# Galvanic current across a nickel–gold edge under a thin electrolyte film

Dear colleague,

Your contact finger carries a nickel region that meets a gold region along a straight edge, and a rinse film 100 µm thick covers both. The film closes a short-circuited cell: current leaves the nickel, runs along the film across the edge, enters the gold and returns through the metal. With linear interface resistances, the current per unit length of edge is

$$
I=\frac{s\,d\,U}{q_a\coth(L_a/q_a)+q_c\coth(L_c/q_c)},\qquad q_a=\sqrt{s\,d\,r_a},\quad q_c=\sqrt{s\,d\,r_c}.
$$

Here $s$ is the film conductivity, $d$ its thickness, $L_a$ and $L_c$ are the exposed lengths of nickel and gold measured away from the edge, and $r_a$ and $r_c$ are the interface resistances in Ω m². The driving voltage $U$ is defined below. I derive the formula twice, first from a differential equation and then from a minimum principle that needs no differential equation to be solved.

## The model and its signs

Let $x$ run along the finger, perpendicular to the edge. Nickel occupies $-L_a<x<0$ and gold occupies $0<x<L_c$. Nothing varies along the edge. The metal is at one potential $V$ throughout, and no external lead carries current to or from it.

The film has uniform composition, so its current obeys Ohm's law without a diffusion term. Its potential $\phi(x)$ is taken not to vary across the thickness. The film current per unit length of edge, positive towards the gold, is then

$$
J(x)=-s\,d\,\frac{d\phi}{dx}.
$$

Let $i(x)$ be the current density from metal into film. The upper surface of the film passes no current, so conservation of charge gives

$$
\frac{dJ}{dx}=i(x).
$$

Each metal has a zero-current potential: the value of $V-\phi$ at which its surface exchanges no net current with the film. Call these values $E_a$ for nickel and $E_c$ for gold. The linear interface law is

$$
r_a\,i=V-\phi-E_a\quad(x<0),\qquad r_c\,i=V-\phi-E_c\quad(x>0).
$$

The driving voltage is $U=E_c-E_a$, and I take it to be positive, which makes nickel the anode. No current passes the outer ends of the film, so $J(-L_a)=J(L_c)=0$. At the edge both $\phi$ and $J$ are continuous, and the galvanic current is $I=J(0)$.

## First derivation: solve for the potential

**Nickel side.** Define the local overvoltage $u=V-E_a-\phi$. Since $V$ and $E_a$ are constants, $J=s\,d\,u'$, and the interface law reads $i=u/r_a$. Charge conservation becomes

$$
s\,d\,u''=\frac{u}{r_a},\qquad\text{or}\qquad u''=\frac{u}{q_a^2}.
$$

The product $s\,d\,r_a$ has the dimension of length squared, so $q_a$ is a length. The condition $J(-L_a)=0$ means $u'(-L_a)=0$, which selects

$$
u(x)=A\cosh\frac{x+L_a}{q_a}.
$$

The current at the edge fixes the amplitude:

$$
I=s\,d\,u'(0)=\frac{s\,d\,A}{q_a}\sinh\frac{L_a}{q_a}.
$$

The overvoltage at the edge is therefore

$$
u(0)=A\cosh\frac{L_a}{q_a}=\frac{q_a}{s\,d}\coth\!\left(\frac{L_a}{q_a}\right)I .
$$

**Gold side.** Define $w=\phi-(V-E_c)$, which is positive where current enters the gold. Now $J=-s\,d\,w'$ and $i=-w/r_c$, so $w''=w/q_c^2$. The outer condition is $w'(L_c)=0$, and the solution is

$$
w(x)=B\cosh\frac{L_c-x}{q_c}.
$$

Its edge current is $I=(s\,d\,B/q_c)\sinh(L_c/q_c)$. Eliminating $B$ gives

$$
w(0)=\frac{q_c}{s\,d}\coth\!\left(\frac{L_c}{q_c}\right)I .
$$

**Joining the sides.** Because $\phi$ is continuous at the edge, it cancels from the sum of the two overvoltages:

$$
u(0)+w(0)=(V-E_a-\phi(0))+(\phi(0)-V+E_c)=U.
$$

Inserting the two expressions yields

$$
U=\frac{I}{s\,d}\left[q_a\coth\frac{L_a}{q_a}+q_c\coth\frac{L_c}{q_c}\right],
$$

and solving for $I$ gives the stated result.

Each side thus acts as a resistance, in Ω m,

$$
R_a=\frac{q_a}{s\,d}\coth\frac{L_a}{q_a},\qquad R_c=\frac{q_c}{s\,d}\coth\frac{L_c}{q_c},\qquad I=\frac{U}{R_a+R_c}.
$$

This route also gives the distribution of the net current density. On the nickel,

$$
i(x)=\frac{I}{q_a}\,\frac{\cosh[(x+L_a)/q_a]}{\sinh(L_a/q_a)} .
$$

The density is largest at the edge. Its ratio to the mean density $I/L_a$ is there $(L_a/q_a)\coth(L_a/q_a)$.

## Second derivation: minimise over current patterns

This time I leave the potential profile unknown and compare different ways in which current might spread over the metals.

**The minimum principle.** For any continuous current pattern $J(x)$ that vanishes at both outer ends and has a square-integrable slope, define

$$
F[J]=\frac12\int_{-L_a}^{L_c}\left[\frac{J^2}{s\,d}+r\left(\frac{dJ}{dx}\right)^2\right]dx-U\,J(0),
$$

where $r$ equals $r_a$ on nickel and $r_c$ on gold.

Let $J$ be the physical pattern and $J+\eta$ another admissible one. Then $\eta$ vanishes at the outer ends, and

$$
F[J+\eta]-F[J]=\int\left[\frac{J\eta}{s\,d}+r\,i\,\eta'\right]dx-U\eta(0)
+\frac12\int\left[\frac{\eta^2}{s\,d}+r\,\eta'^2\right]dx .
$$

In the first integral, Ohm's law replaces $J/(s\,d)$ by $-\phi'$, and the interface law replaces $r\,i$ by $V-E-\phi$, with $E$ equal to $E_a$ or $E_c$. The terms in $\phi$ combine to $-(\phi\eta)'$ and integrate to zero. The slope $\eta'$ integrates to $\eta(0)$ over nickel and to $-\eta(0)$ over gold, so what remains is

$$
(V-E_a)\,\eta(0)-(V-E_c)\,\eta(0)=U\eta(0).
$$

This cancels the term $-U\eta(0)$. The last integral is positive for every nonzero $\eta$. The physical pattern is therefore the unique minimum of $F$.

**One side in cosine modes.** Take either metal, drop its subscript, and let $y$ be the distance from the edge. Let $g(y)$ be the exchange density, counted positive out of nickel and into gold, so that $g=-dJ/dy$. For a given edge current $I$, the total exchange on this side must equal $I$. A cosine series that respects this constraint is

$$
g(y)=\frac{I}{L}\left[1+\sum_{n=1}^{\infty}b_n\cos\frac{n\pi y}{L}\right].
$$

Integration from the edge gives

$$
J(y)=I\left[1-\frac{y}{L}-\sum_{n=1}^{\infty}\frac{b_n}{n\pi}\sin\frac{n\pi y}{L}\right],
$$

which equals $I$ at $y=0$ and zero at $y=L$ for any coefficients $b_n$.

Orthogonality of the modes gives the interface contribution

$$
\int_0^L g^2\,dy=\frac{I^2}{L}\left[1+\frac12\sum_n b_n^2\right].
$$

For the film contribution, use $\int_0^1(1-t)\sin(n\pi t)\,dt=1/(n\pi)$:

$$
\int_0^L J^2\,dy=I^2L\left[\frac13-2\sum_n\frac{b_n}{n^2\pi^2}+\frac12\sum_n\frac{b_n^2}{n^2\pi^2}\right].
$$

With $\lambda=L/q$, the interface prefactor is $r/L=(L/s\,d)/\lambda^2$. Let $P$ be the integral of $J^2/(s\,d)+r\,g^2$ over this side. Divided by $I^2$, it becomes

$$
\frac{P}{I^2}=\frac{L}{s\,d}\left\{\frac1{\lambda^2}+\frac13+\sum_n\left[\frac{b_n^2}{2}\left(\frac1{\lambda^2}+\frac1{n^2\pi^2}\right)-\frac{2b_n}{n^2\pi^2}\right]\right\}.
$$

**Minimising.** The modes are decoupled, and each bracket is a parabola in its own coefficient. Its minimum lies at

$$
b_n=\frac{2\lambda^2}{n^2\pi^2+\lambda^2},
$$

where the bracket has the value

$$
-\frac{2\lambda^2}{n^2\pi^2(n^2\pi^2+\lambda^2)}=\frac{2}{n^2\pi^2+\lambda^2}-\frac{2}{n^2\pi^2}.
$$

Since $\sum 1/n^2=\pi^2/6$, the second terms add up to $-1/3$ and cancel the $1/3$ in the braces. Hence

$$
\left.\frac{P}{I^2}\right|_{\min}=\frac{L}{s\,d}\left[\frac1{\lambda^2}+\sum_{n=1}^{\infty}\frac{2}{n^2\pi^2+\lambda^2}\right].
$$

The partial-fraction expansion of the hyperbolic cotangent,

$$
\coth\lambda=\frac1\lambda+\sum_{n=1}^{\infty}\frac{2\lambda}{n^2\pi^2+\lambda^2},
$$

turns the square bracket into $\coth(\lambda)/\lambda$. The minimum is therefore $(q/s\,d)\coth(L/q)$, which I call $R_a$ on nickel and $R_c$ on gold.

**Choosing the edge current.** With both sides minimised at fixed $I$,

$$
F=\frac12(R_a+R_c)I^2-UI .
$$

This is smallest at $I=U/(R_a+R_c)$. Substitution of the two resistances gives

$$
I=\frac{s\,d\,U}{q_a\coth(L_a/q_a)+q_c\coth(L_c/q_c)},
$$

as before.

**A bound from the same calculation.** Setting some $b_n$ to zero restricts the patterns, so the resistance found cannot fall below the true one. With all $b_n=0$, each metal exchanges current uniformly, and

$$
I\ \ge\ I_0=\frac{U}{r_a/L_a+r_c/L_c+(L_a+L_c)/(3\,s\,d)} .
$$

This estimate needs no hyperbolic functions, and it errs on the low side.

## Numbers for a model finger

The film thickness is that of your rinse film. All other inputs are assumed parameters of a model finger, so the results belong to the model and not to a particular nickel or gold deposit.

| Assumed parameter | Value |
|---|---:|
| Film conductivity $s$ | 0.01 S/m |
| Nickel interface resistance $r_a$ | 1 Ω m² |
| Gold interface resistance $r_c$ | 10 Ω m² |
| Exposed nickel length $L_a$ | 2 mm |
| Exposed gold length $L_c$ | 5 mm |
| Driving voltage $U$ | 100 mV |

The formulas then give:

| Result | Value |
|---|---:|
| Nickel length scale $q_a$ | 1 mm |
| Gold length scale $q_c$ | 3.16 mm |
| Nickel-side resistance $R_a$ | 1040 Ω m |
| Gold-side resistance $R_c$ | 3440 Ω m |
| Galvanic current $I$ | 2.23 × 10⁻⁵ A/m |
| Uniform-exchange bound $I_0$ | 2.07 × 10⁻⁵ A/m |
| Bound with the first mode on each side | 2.22 × 10⁻⁵ A/m |
| Nickel current density at the edge | 0.0232 A/m² |
| Edge density divided by nickel mean | 2.07 |

In this model the gold side has the larger resistance and takes 76.8 % of the driving voltage.

Two limits show what you can learn by changing the geometry. If both exposed lengths grow without bound, both cotangents tend to one and

$$
I\to I_\infty=\frac{U\sqrt{s\,d}}{\sqrt{r_a}+\sqrt{r_c}} .
$$

Since $\coth$ exceeds one at any finite positive argument, $I_\infty$ is an upper bound at fixed film and interface properties. For the model finger it is 2.40 × 10⁻⁵ A/m. If instead $L_a/q_a$ and $L_c/q_c$ both tend to zero, then $q\coth(L/q)\to q^2/L$ on each side and

$$
I\to\frac{U}{r_a/L_a+r_c/L_c}.
$$

The film conductance has dropped out, and the interfaces set the current.

The thickness dependence lies between these limits. For a fixed current pattern, a thinner film raises $P$ on each side, so the minimum, and with it $R_a+R_c$, rises. On the other hand, $R\sqrt{s\,d}=\sqrt r\,\coth(L/\sqrt{s\,d\,r})$ falls when $d$ is reduced. Halving the thickness therefore multiplies $I$ by a factor between $1/\sqrt2$ and 1. For the model finger the factor is 0.747.

At what film thickness do the interfaces take over from the film in limiting the current? The plot shows $I$ and its two limits against $d$, with all other inputs of the model finger held fixed. The limits cross at 277 µm, and around this thickness the full result bends away from $I_\infty$ towards the interface limit, staying below both.

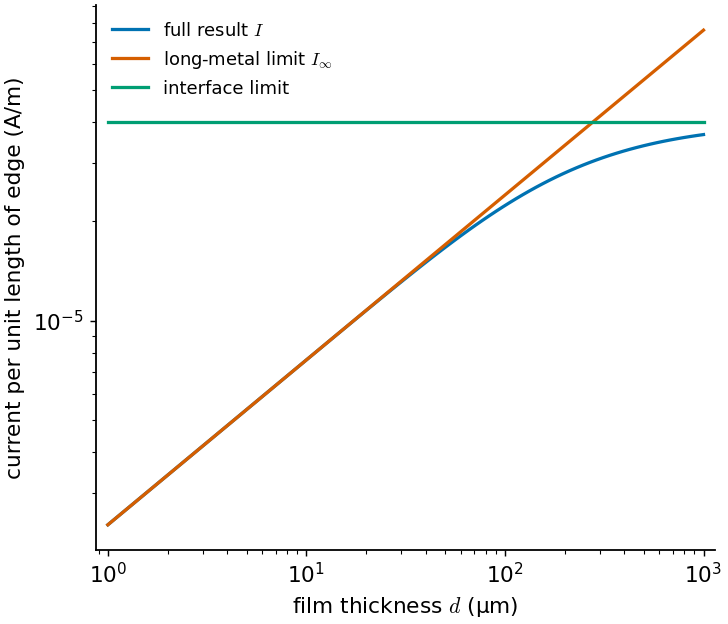

## What each route assumes

Both routes rest on the same physical premises:

- a steady state, with an equipotential metal and no external current;
- a film of uniform composition whose potential does not vary across its thickness;
- linear interface laws with positive resistances;
- no current through the upper film surface or past the outer ends;
- a potential and a film current that are continuous at the edge.

Their agreement therefore checks the mathematics. It does not test these premises, which are yours to examine on the finger.

**The differential-equation route** also takes $s\,d$ and $r$ as constant within each side. That makes $q$ constant and gives the hyperbolic cosine. In return you obtain the potential and the current density at each point.

**The minimum route** uses the positivity of $s\,d$ and $r$ to show that the stationary pattern is a minimum. It uses the completeness of the cosine modes to reach the full minimum, and constant $s\,d$ and $r$ within each side to decouple those modes.

The minimum principle itself does not need constant coefficients, because its proof never moves $s\,d$ or $r$ outside an integral. If the film thickness or an interface resistance varies with distance from the edge, while the other premises hold, uniform exchange still gives an upper bound on the resistance of each side:

$$
R\le\frac1{L^2}\int_0^L\left[r(y)+\frac{(L-y)^2}{s\,d(y)}\right]dy .
$$

For constant coefficients the right-hand side becomes $r/L+L/(3\,s\,d)$, the value used in $I_0$. With a measured thickness profile, you can add the bounds for the two sides and divide $U$ by the sum to obtain a lower bound on the galvanic current.